\section{The splitting problem and the result}

A hydrogen atom of mass $m$ in a palladium contact layer is modelled here as one quantum particle in a fixed potential. Its Hamiltonian is $\hat H=\hat T+\hat V$, with kinetic energy $\hat T=\hat p^2/2m$ and potential energy $\hat V=V(q)$. Equilibrium at temperature $\Theta$ is described by $\exp(-\hat H/k_{\mathrm B}\Theta)$, which is the $P$-th power of the imaginary-time propagator $e^{-h\hat H}$ with step $h=1/(Pk_{\mathrm B}\Theta)$. The step $h$ is an inverse energy and is not Planck's constant.

Put $A=-\hat T$, $B=-\hat V$ and $C=A+B$. A \emph{splitting} replaces $e^{hC}$ by a finite product of exponentials of the two parts,
\begin{equation}
S(h)=e^{a_1hA}\,e^{b_1hB}\,e^{a_2hA}\,e^{b_2hB}\cdots e^{a_shA}\,e^{b_shB}.
\label{eq:split}
\end{equation}
The coefficients $a_i$ and $b_i$ are real numbers, independent of $h$, $A$ and $B$. Zeros are allowed, so the product may begin or end with either operator. It is called \emph{forward} if no coefficient is negative.

The signs decide whether the product can serve as a Monte Carlo weight. A kinetic factor multiplies the component of momentum $p$ by $\exp(-ahp^2/2m)$. For $a>0$ the Fourier transform gives, for each Cartesian direction, the Gaussian link
\begin{equation}
\langle q|e^{-ah\hat T}|q'\rangle=\sqrt{\frac{m}{2\pi\hbar^2ah}}\,
\exp\left[-\frac{m(q-q')^2}{2\hbar^2ah}\right],
\label{eq:link}
\end{equation}
which is a normalised probability density. For $a<0$ the multiplier grows without bound with $|p|$, the Fourier integral diverges, and there is no density to sample.

We say that the splitting has \emph{order} $k$ if
\begin{equation}
S(h)-e^{h(A+B)}=O(h^{k+1})\qquad(h\to0)
\label{eq:order}
\end{equation}
for every pair of real square matrices $A$, $B$ of equal size. With this convention a splitting of order four or higher also has order three. Taking for $A$ and $B$ the numbers $1$ and $0$, and then $0$ and $1$, shows that any order $k\ge1$ requires
\begin{equation}
\sum_{i=1}^s a_i=\sum_{i=1}^s b_i=1 .
\label{eq:cons}
\end{equation}
We impose this from here on, and write the running sums as
\begin{equation}
c_i=a_1+\dots+a_i,\qquad d_i=b_1+\dots+b_i,
\label{eq:sums}
\end{equation}
with $c_0=d_0=0$ and $c_s=d_s=1$.

\textbf{Sheng--Suzuki order barrier.} A product of the form \eqref{eq:split} with real coefficients and order three or higher has at least one negative $a_i$ and at least one negative $b_i$. A forward product therefore has order two at most.

Order two is reached by the forward Strang splitting
\begin{equation}
S_{\mathrm S}(h)=e^{hA/2}e^{hB}e^{hA/2}
=1+hC+\frac{h^2}{2}\left(A^2+AB+BA+B^2\right)+O(h^3).
\label{eq:strang}
\end{equation}

An \emph{exchange argument} halves the work of each proof. Put a factor $e^{0\cdot hB}$ in front of \eqref{eq:split} and a factor $e^{0\cdot hA}$ behind it. The result has the same form with $B$ as the first operator and $A$ as the second, and with the coefficient lists $(0,b_1,\dots,b_s)$ and $(a_1,\dots,a_s,0)$. Its order is unchanged, because \eqref{eq:order} is required for every pair. If order three is shown to force a negative entry in one of the two lists, it thus forces one in the other list too.

\section{First derivation: order conditions and a sum of squares}

The first method expands the product in powers of $h$ and combines three of the resulting conditions into an equation that non-negative $b_i$ cannot satisfy.

\subsection{Each word gives a condition}

A \emph{word} is an ordered product of the letters $A$ and $B$, such as $AAB$. Multiplying out the exponential series gives
\begin{equation}
S(h)=1+\sum_W w_W\,h^{|W|}\,W,\qquad
e^{h(A+B)}=1+\sum_W\frac{h^{|W|}}{|W|!}\,W,
\label{eq:words}
\end{equation}
where $|W|$ is the length of the word and $w_W$ is a polynomial in the $a_i$ and $b_i$.

The two series can be compared word by word. To see this, fix a word $W$ of length $\ell$ and build two matrices of size $\ell+1$. For $j=1,\dots,\ell$, put a $1$ at position $(j,j+1)$ of $A$ if the $j$-th letter of $W$ is $A$, and at that position of $B$ if the letter is $B$. Set all other entries to zero. A product of these matrices connects index $1$ to index $\ell+1$ if and only if its letters spell $W$. The upper right entry of $S(h)$ is then $w_Wh^\ell$, and that of $e^{h(A+B)}$ is $h^\ell/\ell!$. Order three is therefore equivalent to $w_W=1/|W|!$ for all words of up to three letters. In particular it requires
\begin{equation}
w_{AB}=\frac12,\qquad w_{AAB}=\frac16,\qquad w_{ABB}=\frac16 .
\label{eq:cond}
\end{equation}

\subsection{The three coefficients}

Sort the contributions to each of these words by the factor $e^{b_ihB}$ that supplies its first $B$. All earlier $B$ factors then contribute their leading term $1$, so the $A$ factors to the left merge into $e^{c_ihA}$. This exponential supplies one letter $A$ with weight $c_i$, or two with weight $c_i^2/2$. Hence
\begin{equation}
w_{AB}=\sum_i b_ic_i,\qquad w_{AAB}=\frac12\sum_i b_ic_i^2 .
\label{eq:wab}
\end{equation}
In $ABB$ the second $B$ comes either from the same factor, giving the pair the weight $b_i^2/2$, or from a later factor, giving it the weight $b_i(1-d_i)$. With the midpoints $\mu_i=(d_{i-1}+d_i)/2=d_i-b_i/2$, the two cases add up to
\begin{equation}
w_{ABB}=\sum_i b_ic_i\,(1-\mu_i).
\label{eq:wabb}
\end{equation}
Subtracting this from $w_{AB}$ gives $\sum_i b_ic_i\mu_i=w_{AB}-w_{ABB}$.

One more sum follows from \eqref{eq:cons} alone. Since $d_i=\mu_i+b_i/2$ and $d_{i-1}=\mu_i-b_i/2$, a telescoping series gives
\begin{equation}
\sum_i b_i\left(\mu_i^2+\frac{b_i^2}{12}\right)
=\frac13\sum_i\left(d_i^3-d_{i-1}^3\right)=\frac13 .
\label{eq:tele}
\end{equation}

\subsection{Completing the square}

The difference $c_i-\mu_i$ measures how far the time assigned to $A$ is ahead of the time assigned to $B$, halfway through the $i$-th $B$ factor. Define
\begin{equation}
D=\sum_i b_i\left[(c_i-\mu_i)^2+\frac{b_i^2}{12}\right].
\label{eq:D}
\end{equation}
Expand the square and insert \eqref{eq:wab}, \eqref{eq:wabb} and \eqref{eq:tele}:
\begin{equation}
D=2w_{AAB}-2\left(w_{AB}-w_{ABB}\right)+\frac13 .
\label{eq:Dw}
\end{equation}
This identity holds for coefficients of any sign. With the conditions \eqref{eq:cond} it becomes
\begin{equation}
D=\frac13-2\left(\frac12-\frac16\right)+\frac13=0 .
\label{eq:Dzero}
\end{equation}

Now suppose that no $b_i$ is negative. Every term of \eqref{eq:D} is then non-negative, because the $c_i$ and $\mu_i$ are real. At least one $b_i$ is positive, because the $b_i$ sum to one. Therefore
\begin{equation}
D\ge\frac1{12}\sum_i b_i^3>0,
\label{eq:Dpos}
\end{equation}
which contradicts \eqref{eq:Dzero}. A splitting of order three has a negative $b_i$, and by the exchange argument it also has a negative $a_i$. This completes the first proof.

\section{Second derivation: the trace of a two-level system}

The second method uses no order conditions for words. It applies the splitting to one family of $2\times2$ matrices and shows by Fourier analysis that the trace, which is the partition function of a two-level system, has too large an error.

\subsection{Order three makes the trace error of fifth order}

The identity $\det e^X=e^{\mathrm{tr}\,X}$ and \eqref{eq:cons} give $\det S(h)=\det e^{hC}$ for every $h$. Suppose that the splitting has order three, so that $R=S(h)-e^{hC}$ is $O(h^4)$. Expanding the determinant about the unit matrix gives
\begin{equation}
1=\det\left(1+e^{-hC}R\right)=1+\mathrm{tr}\left(e^{-hC}R\right)+O(h^8).
\label{eq:det}
\end{equation}
Since $e^{-hC}=1+O(h)$, the trace on the right is $\mathrm{tr}\,R+O(h^5)$. It follows that
\begin{equation}
\mathrm{tr}\,S(h)-\mathrm{tr}\,e^{hC}=O(h^5).
\label{eq:trcond}
\end{equation}
We shall find a non-zero term in $h^4$ whenever no $a_i$ is negative.

\subsection{The test system}

Take $h>0$ dimensionless in this section, and choose two levels a unit distance apart with a real coupling $\varepsilon$:
\begin{equation}
A=\begin{pmatrix}0&0\\0&-1\end{pmatrix},\qquad
B=\begin{pmatrix}0&\varepsilon\\ \varepsilon&0\end{pmatrix}.
\label{eq:pair}
\end{equation}
The eigenvalues of $C$ are $-\frac12\pm\sqrt{\frac14+\varepsilon^2}$, that is $\varepsilon^2$ and $-1-\varepsilon^2$ up to terms in $\varepsilon^4$. Thus
\begin{equation}
\mathrm{tr}\,e^{hC}=1+e^{-h}+\varepsilon^2\,h\left(1-e^{-h}\right)+O(\varepsilon^4).
\label{eq:target}
\end{equation}

In the product \eqref{eq:split}, move all $A$ factors to the right by inserting $e^{-c_jhA}e^{c_jhA}$ after the $j$-th $B$ factor. The result is
\begin{equation}
S(h)=e^{b_1hB_1}\cdots e^{b_shB_s}\,e^{hA},\qquad
B_j=e^{c_jhA}Be^{-c_jhA}
=\varepsilon\begin{pmatrix}0&e^{c_jh}\\e^{-c_jh}&0\end{pmatrix}.
\label{eq:inter}
\end{equation}
Terms with an odd number of matrices $B_j$ are off-diagonal and have no trace. For two such matrices, multiplication gives
\begin{equation}
\mathrm{tr}\left(B_jB_le^{hA}\right)=\varepsilon^2g(c_l-c_j),\qquad
g(t)=e^{-th}+e^{-(1-t)h}.
\label{eq:g}
\end{equation}
Hence $\mathrm{tr}\,S=1+e^{-h}+\varepsilon^2Z_2+O(\varepsilon^4)$, with
\begin{equation}
Z_2=h^2\left[\frac12\sum_j b_j^2\,g(0)+\sum_{j<l}b_jb_l\,g(c_l-c_j)\right].
\label{eq:Z2}
\end{equation}

Now suppose that no $a_i$ is negative. The points $c_j$ then lie in non-decreasing order in the interval from $0$ to $1$, so $c_l-c_j=|c_l-c_j|\le1$ for $j<l$. The sum takes the symmetric form
\begin{equation}
Z_2=\frac{h^2}{2}\sum_{j,l}b_jb_l\,g\left(|c_l-c_j|\right).
\label{eq:Z2sym}
\end{equation}

\subsection{The Fourier coefficients are positive}

Because $g(t)=g(1-t)$, the extension of $g$ from the unit interval with period one is continuous and even, and equals $g(|t|)$ for $|t|\le1$. It is also piecewise smooth, so its Fourier series converges to it absolutely and uniformly. With $\mathrm i$ the imaginary unit and $n$ running over all integers,
\begin{equation}
g(|t|)=\sum_n g_ne^{2\pi\mathrm int},\qquad
g_n=\int_0^1g(t)\,e^{-2\pi\mathrm int}\,dt
=\frac{2h\left(1-e^{-h}\right)}{h^2+4\pi^2n^2}.
\label{eq:gn}
\end{equation}
The last step adds the integrals $(1-e^{-h})/(h\pm2\pi\mathrm in)$ of the two exponentials in $g$. Every $g_n$ is positive.

Insert this series into \eqref{eq:Z2sym}. As the $b_j$ are real, the double sum over $j$ and $l$ factorises into a squared modulus:
\begin{equation}
Z_2=h^3\left(1-e^{-h}\right)\sum_n\frac{|F_n|^2}{h^2+4\pi^2n^2},\qquad
F_n=\sum_j b_je^{2\pi\mathrm inc_j}.
\label{eq:Z2F}
\end{equation}
By \eqref{eq:cons}, $F_0=1$. The term $n=0$ is therefore $h(1-e^{-h})$, the coefficient of $\varepsilon^2$ in \eqref{eq:target}. All the other terms are error, and none of them is negative, so they cannot cancel. Since $|F_n|\le\sum_j|b_j|$, the series is dominated by a multiple of $\sum 1/n^2$, and the limit $h\to0$ can be taken term by term:
\begin{equation}
\lim_{h\to0}\frac{Z_2-h\left(1-e^{-h}\right)}{h^4}=K,\qquad
K=\sum_{n\ne0}\frac{|F_n|^2}{4\pi^2n^2}.
\label{eq:K}
\end{equation}

\subsection{The error cannot vanish}

It remains to show that some $F_n$ with $n\ne0$ differs from zero. Put $z_j=e^{2\pi\mathrm ic_j}$ and form the polynomial $Q(z)=\prod_j(z-z_j)=\sum_{n=0}^sQ_nz^n$. It vanishes at every $z_j$, so
\begin{equation}
\sum_{n=0}^sQ_nF_n=\sum_j b_j\,Q(z_j)=0 .
\label{eq:poly}
\end{equation}
The term $Q_0F_0=\prod_j(-z_j)$ has modulus one. At least one of $F_1,\dots,F_s$ must then be non-zero, and $K>0$.

The trace error is an entire function of $h$ and $\varepsilon$, and its coefficient of $h^4$ is a polynomial in $\varepsilon$. By \eqref{eq:K} this polynomial contains the term $K\varepsilon^2$, so it is non-zero for some $\varepsilon$. That contradicts \eqref{eq:trcond}. A splitting of order three has a negative $a_i$, and by the exchange argument it also has a negative $b_i$. This completes the second proof.

\section{What each route assumes}

Both routes assume a finite product, real coefficients that are independent of the step, and exponents that are multiples of $A$ or of $B$. Both require one set of coefficients to work for a whole class of pairs $A$, $B$. This last premise is needed: for a commuting pair, every product that obeys \eqref{eq:cons} equals $e^{hC}$.

\textbf{The first route} assumes that words can be compared one by one. We secured this by requiring \eqref{eq:order} for non-symmetric matrices of size up to four. The rest is finite algebra with the three conditions \eqref{eq:cond}. The sign hypothesis concerns the $b_i$ and enters at \eqref{eq:Dpos}, where they act as weights of squares; the $a_i$ may have either sign. The conclusion concerns the entries of $S(h)$ itself.

\textbf{The second route} needs \eqref{eq:order} for a smaller class: numbers, the real symmetric pairs \eqref{eq:pair}, and those pairs with $A$ and $B$ exchanged. It thus proves the barrier even if accuracy is demanded for Hermitian operators alone. In return it uses the determinant identity and the convergence of a Fourier series. Its sign hypothesis concerns the $a_i$ and enters at \eqref{eq:Z2sym}, where it orders the points $c_j$; the $b_i$ may have either sign.

The second route sees $S$ through its trace and determinant, and both are unchanged under $S\to USU^{-1}$. It therefore also proves that no invertible transformation $U$, even one that depends on $h$, $A$ and $B$, raises a forward product to order three.

Three examples show that the conclusion cannot be strengthened to more negative coefficients, and that neither the reality of the coefficients nor the form of the exponents can be dropped as a premise.

\subsection{One negative coefficient of each kind suffices}

Take
\begin{equation}
(a_1,a_2,a_3)=\left(\frac7{24},\frac34,-\frac1{24}\right),\qquad
(b_1,b_2,b_3)=\left(\frac23,-\frac23,1\right).
\label{eq:ruth}
\end{equation}
Multiplying out the series gives $w_W=1/|W|!$ for every word of up to three letters. This product has order three, with a single negative entry in each list.

\subsection{Complex coefficients escape the barrier}

By \eqref{eq:strang}, $S_{\mathrm S}(h)=\exp[hC+h^3E+O(h^4)]$ with a matrix $E$ that is independent of $h$. Let $\gamma=\frac12+\mathrm i\sqrt3/6$ and let $\bar\gamma$ be its complex conjugate, so that $\gamma+\bar\gamma=1$ and $\gamma^3+\bar\gamma^3=0$. The exponents of $S_{\mathrm S}(\gamma h)$ and $S_{\mathrm S}(\bar\gamma h)$ commute up to $O(h^4)$, which gives
\begin{equation}
S_{\mathrm S}(\gamma h)\,S_{\mathrm S}(\bar\gamma h)
=\exp\left[hC+(\gamma^3+\bar\gamma^3)h^3E+O(h^4)\right]=e^{hC}+O(h^4).
\label{eq:complex}
\end{equation}
This product has order three, and all its non-zero coefficients have positive real parts. Its first and last kinetic factors, $e^{\gamma hA/2}$ and $e^{\bar\gamma hA/2}$, have complex kernels, so they are not the probability densities \eqref{eq:link}.

\subsection{A commutator term escapes the barrier}

Consider the forward five-factor product
\begin{equation}
S_{\mathrm F}(h)=e^{hB/6}\,e^{hA/2}\,e^{2hB/3}\,e^{hA/2}\,e^{hB/6}.
\label{eq:five}
\end{equation}
Equations \eqref{eq:wab} and \eqref{eq:wabb} give $w_{AB}=\frac12$, $w_{AAB}=\frac16$ and $w_{ABB}=\frac16+\frac1{72}$. The product reads the same in both directions, so each word has the coefficient of its reverse. It also equals $e^{hC}$ for commuting numbers, so the coefficient errors of all words with given numbers of letters $A$ and $B$ sum to zero. These two facts fix the remaining coefficients. With $[X,Y]=XY-YX$,
\begin{equation}
S_{\mathrm F}-e^{hC}=\frac{h^3}{72}\left(ABB-2BAB+BBA\right)+O(h^4)
=\frac{h^3}{72}\,[B,[B,A]]+O(h^4).
\label{eq:fiveerr}
\end{equation}
Subtracting $h^3[B,[B,A]]/72$ from the middle exponent gives a corrected product $S_{\mathrm C}$ of order three. It still obeys $S_{\mathrm C}(h)S_{\mathrm C}(-h)=1$. An error term $h^4E'$ would add $2h^4E'$ to the left side of this identity, so $E'=0$ and the order is four.

For $A=-\hat T$, $B=-\hat V$ and a smooth potential, the product rule gives $[B,[B,A]]=(\hbar^2/m)|\nabla V|^2$. The correction then replaces $V$ in the middle factor by
\begin{equation}
\tilde V=V+\frac{\hbar^2h^2}{48m}\,|\nabla V|^2 .
\label{eq:Vt}
\end{equation}
All links remain Gaussian and all potential factors remain positive. There is no conflict with the barrier, because $S_{\mathrm C}$ is not of the form \eqref{eq:split}.

\section{The size of the forward error}

The constants $D$ and $K$ of the two proofs are related. Let no $a_i$ be negative, and define $f(t)=d_{i-1}-t$ on each interval $c_{i-1}<t<c_i$. Equivalently, $f(t)$ is the sum of the $b_j$ with $c_j<t$, minus $t$. Integration over the unit interval gives the mean $\bar f=\frac12-w_{AB}$ and, for $n\ne0$, the Fourier integrals $\int_0^1fe^{2\pi\mathrm int}dt=-F_n/(2\pi\mathrm in)$. By Parseval's theorem,
\begin{equation}
K=\int_0^1\left(f-\bar f\right)^2dt .
\label{eq:pars}
\end{equation}
Integrating $f^2$ interval by interval, and shifting an index with the help of $d_0-c_0=d_s-c_s=0$, gives $\frac13\sum_i[(d_i-c_i)^3-(d_{i-1}-c_i)^3]$. Expanding the cubes about $\mu_i-c_i$ turns this into \eqref{eq:D}. Hence
\begin{equation}
K=D-\left(w_{AB}-\tfrac12\right)^2,
\label{eq:KD}
\end{equation}
and the two constants coincide for a forward splitting of order two.

On an interval of length $a_i$ the function $f$ has slope $-1$, so that interval contributes at least $a_i^3/12$ to \eqref{eq:pars}. If $r$ of the $a_i$ are non-zero, convexity of the cube and \eqref{eq:cons} give
\begin{equation}
K\ge\frac1{12}\sum_i a_i^3\ge\frac1{12r^2}.
\label{eq:bound}
\end{equation}
The Strang splitting has $K=1/12$, and $S_{\mathrm F}$ has $K=1/36$.

The same constant governs the trace for any pair of matrices. A trace is unchanged by a cyclic shift of a word. Up to length four, words with the same numbers of letters $A$ and $B$ are cyclic shifts of one another, with one exception: two of each letter give the two classes $AABB$ and $ABAB$. The coefficient errors at given numbers of letters sum to zero, so the leading trace error is a multiple of the difference between these two traces. For the pair \eqref{eq:pair} that difference is $\varepsilon^2$, which identifies the multiple:
\begin{equation}
\mathrm{tr}\,S-\mathrm{tr}\,e^{hC}
=Kh^4\left[\mathrm{tr}(A^2B^2)-\mathrm{tr}(ABAB)\right]+O(h^5).
\label{eq:trgen}
\end{equation}

\section{Hydrogen in a model palladium site}

Model the interstitial site as a rigid isotropic harmonic well, $V=m\omega^2|q|^2/2$, with an assumed vibrational quantum $\hbar\omega$ of 70 meV. The numbers below belong to this model and are not properties of palladium. The zero-point energy $E_0=3\hbar\omega/2$ is 105 meV.

The operators $\hat T$ and $\hat V$ are unbounded and form one particular pair, so we show directly that the barrier holds for them. For one Cartesian direction put $\xi=q\sqrt{m\omega/\hbar}$ and $x=h\hbar\omega$. The factors become $\exp(\frac12ax\,\partial_\xi^2)$ and $\exp(-\frac12bx\,\xi^2)$. Let them act on
\begin{equation}
\psi=u^{-1/2}\exp\left(-\frac{v\,\xi^2}{2u}\right),\qquad u,v>0 .
\label{eq:gauss}
\end{equation}
The potential factor changes $v$ to $v+bxu$. The kinetic factor changes $u$ to $u+axv$, because $v\,\partial_u\psi=\frac12\partial_\xi^2\psi$. A forward splitting therefore acts on the column $(u,v)$ through a matrix $M$, which is the product \eqref{eq:split} with $h$ replaced by $x$ and with
\begin{equation}
A=\begin{pmatrix}0&1\\0&0\end{pmatrix},\qquad
B=\begin{pmatrix}0&0\\1&0\end{pmatrix}.
\label{eq:osc}
\end{equation}

The matrix $M$ has positive entries and unit determinant. By the Perron--Frobenius theorem it has an eigenvector with $u,v>0$ and eigenvalue $e^\lambda>1$, where $2\cosh\lambda=\mathrm{tr}\,M$. By \eqref{eq:gauss} the corresponding $\psi$ is a nodeless eigenfunction of the splitting, with eigenvalue $e^{-\lambda/2}$. Define the zero-point energy $E_h$ of the splitting by writing the eigenvalue for three directions as $e^{-hE_h}$; then $E_h=E_0\lambda/x$.

For the pair \eqref{eq:osc}, $A^2=0$ and $\mathrm{tr}(ABAB)=1$. Equation \eqref{eq:trgen} gives $2\cosh\lambda=2\cosh x-Kx^4+O(x^5)$, and solving for $\lambda$ yields
\begin{equation}
E_h=E_0\left[1-\frac K2\,x^2+O(x^3)\right].
\label{eq:Eh}
\end{equation}
Since $K>0$, every forward product of the form \eqref{eq:split} underestimates the zero-point energy at small steps, by an amount proportional to $h^2$.

In this well the correction \eqref{eq:Vt} is $\tilde V=(1+x^2/24)V$, so $S_{\mathrm C}$ is also represented by a $2\times2$ matrix. Multiplying out the three products gives
\begin{equation}
\begin{aligned}
\mathrm{tr}\,M_{\mathrm S}&=2+x^2,\\
\mathrm{tr}\,M_{\mathrm F}&=2+x^2+\frac{x^4}{18},\\
\mathrm{tr}\,M_{\mathrm C}&=2+x^2+\frac{x^4}{12}+\frac{x^6}{432}.
\end{aligned}
\label{eq:traces}
\end{equation}
The last line agrees with $2\cosh x$ through $x^4$, so its energy error is proportional to $h^4$.

Take a temperature of 300 K, with $x=\hbar\omega/(Pk_{\mathrm B}\Theta)$. The table lists the deficit $E_0-E_h$ in meV, computed from \eqref{eq:traces} without expansion in $x$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$P$ & $x$ & $S_{\mathrm S}$ & $S_{\mathrm F}$ & $S_{\mathrm C}$\\
\hline
2 & 1.35 & 6.71 & 2.42 & 0.073482\\
4 & 0.677 & 1.91 & 0.651 & 0.004967\\
8 & 0.338 & 0.495 & 0.166 & 0.000317\\
16 & 0.169 & 0.125 & 0.0417 & 0.000020\\
\hline
\end{tabular}
\end{center}

Doubling $P$ from 8 to 16 divides the three deficits by 3.96, 3.98 and 15.9. These ratios are close to the factors 4, 4 and 16 that belong to orders two, two and four.

The bound \eqref{eq:bound} limits what any choice of forward coefficients can gain. A chain of $P$ steps contains $N=Pr$ Gaussian links, and the leading term of the deficit in \eqref{eq:Eh} obeys
\begin{equation}
\frac K2\,x^2E_0\ge\frac{E_0}{24N^2}\left(\frac{\hbar\omega}{k_{\mathrm B}\Theta}\right)^2 .
\label{eq:cost}
\end{equation}
To bring this term down to a tolerance of 0.01 meV, a forward product without commutator terms needs $N$ of at least 56.6, whatever its coefficients. The corrected product $S_{\mathrm C}$ meets the same tolerance at $P=4$, with eight links.

The deficit $E_0-E_h$ from \eqref{eq:traces} is plotted against the number of links for $\hbar\omega$ = 70 meV at 300 K, with $N=2P$ for $S_{\mathrm F}$ and $S_{\mathrm C}$, and $N=P$ for $S_{\mathrm S}$, whose kinetic half steps merge between neighbouring steps. The two uncorrected products approach parallel lines that fall as $N^{-2}$: $S_{\mathrm S}$ reaches the tolerance of 0.01 meV at the bound $N\approx$ 56.6, and $S_{\mathrm F}$ slightly later. The deficit of $S_{\mathrm C}$ falls as $N^{-4}$ and crosses the tolerance far to the left of the bound.

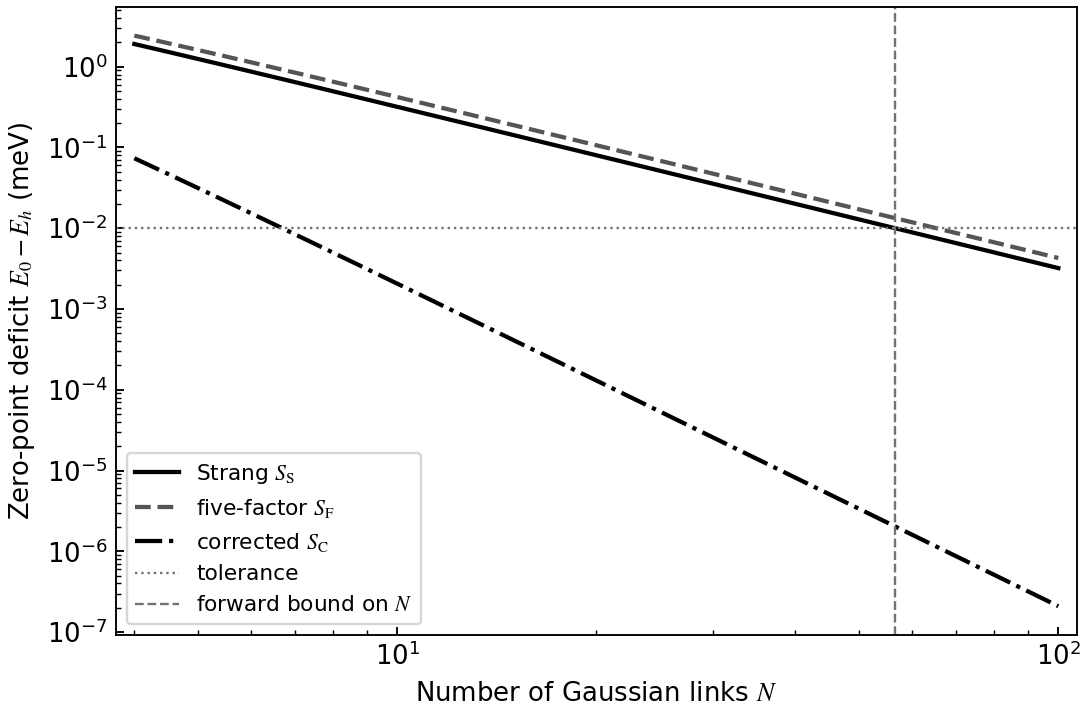

